Dear colleague,

The $1/r$ tail of the density matrix in a one-dimensional metal rests on the assumption of zero temperature. To see what happens without it, take a model metal line one atom wide: an infinite chain of equally spaced atoms with one orthonormal orbital each, half filled with independent electrons. With hopping energy $t>0$ and $\theta$ the wavenumber times the spacing, the band is $\varepsilon=-2t\cos\theta$. Per spin, the density matrix between atoms $m$ sites apart is
\begin{equation}
\rho_m=\frac1\pi\int_0^{\pi} f(\varepsilon)\cos(m\theta)\,d\theta ,\qquad
f(\varepsilon)=\frac{1}{e^{\varepsilon/k_BT}+1}.
\end{equation}
The chemical potential is zero at every temperature: $\theta\to\pi-\theta$ reverses $\varepsilon$, and $f(\varepsilon)+f(-\varepsilon)=1$, so $\rho_0=1/2$.

\textbf{Where the assumption enters.} For $m\ge1$, integrate by parts. The boundary terms vanish, leaving
\begin{equation}
\rho_m=\frac{1}{\pi m}\int_0^{\pi}\left(-\frac{df}{d\theta}\right)\sin(m\theta)\,d\theta .
\end{equation}
At $T=0$ the occupation is a step, and $-df/d\theta$ is a delta function at the Fermi point $\theta=\pi/2$. Hence
\begin{equation}
\rho_m^{(0)}=\frac{\sin(m\pi/2)}{\pi m},
\end{equation}
which is zero for even $m$ and falls as $1/m$ in magnitude for odd $m$.

\textbf{The first correction.} At $T>0$ the delta function becomes a peak of finite width. Put $\theta=\pi/2+\varphi$, so that $\varepsilon=2t\sin\varphi$. The peak is even in $\varphi$, so the part of $\sin(m\theta)$ odd in $\varphi$ drops out. Even $m$ therefore still give zero. For odd $m$, with $y=\varepsilon/k_BT$ and $\tau=k_BT/2t$,
\begin{equation}
\frac{\rho_m}{\rho_m^{(0)}}=\int_{-1/\tau}^{1/\tau}\frac{\cos\left(m\arcsin \tau y\right)}{4\cosh^2(y/2)}\,dy .
\end{equation}
At fixed $m$ and small $\tau$, the cosine is $1-m^2\tau^2y^2/2+O(\tau^4)$. Extending the limits to infinity costs only terms exponentially small in $1/\tau$, and the thermal average of $y^2$ is $\pi^2/3$. Thus
\begin{equation}
\frac{\rho_m}{\rho_m^{(0)}}=1-\frac16\left(\frac{\pi m k_BT}{2t}\right)^2+O(T^4).
\end{equation}
The leading fractional loss of coherence at small $\pi mk_BT/2t$ is thus proportional to the square of the distance.

\textbf{How large it is.} Take 300~K and an assumed hopping energy of 1~eV. For nearest neighbours the first correction lowers $\rho_m$ by 0.0275\%. At 11 sites it lowers the magnitude by 3.33\%; the full integral gives 3.25\%.

The loss at long range follows from letting $T\to0$ and $m\to\infty$ through odd values with $z=\pi m\tau$ fixed. Then $m\arcsin\tau y\to zy/\pi$, and the integral becomes
\begin{equation}
\frac{\rho_m}{\rho_m^{(0)}}\to\frac{z}{\sinh z}.
\end{equation}
For large $z$ this is $2ze^{-z}$, whose factor $z$ cancels the $1/m$ and leaves an exponential. The crossover scale $z=1$ lies at $m=2t/(\pi k_BT)$, which is 24.6 sites in this model.

The distance $m$ is varied in the figure at fixed $T=300$ K and $t=1$ eV, and the curves join the magnitudes of $\rho_m$ at odd $m$. Well below the crossover scale, the full integral stays close to the zero-temperature $1/m$ tail. Beyond it, the integral bends away and merges with the exponential, a straight line on the logarithmic scale.

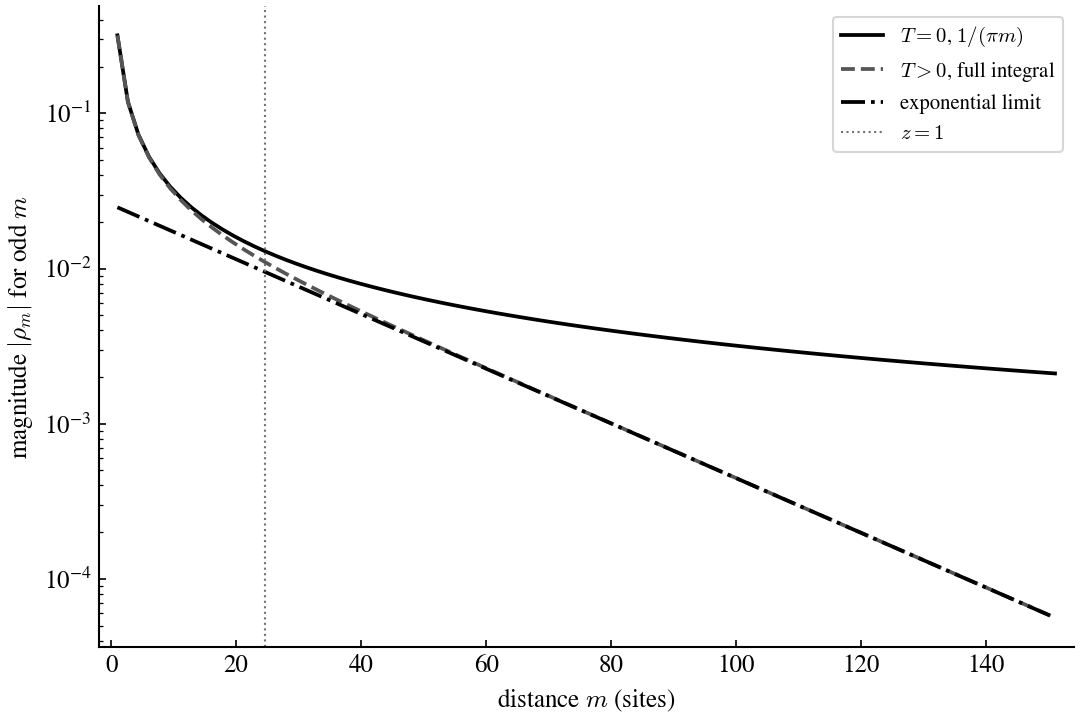

Yours,\\
A theorist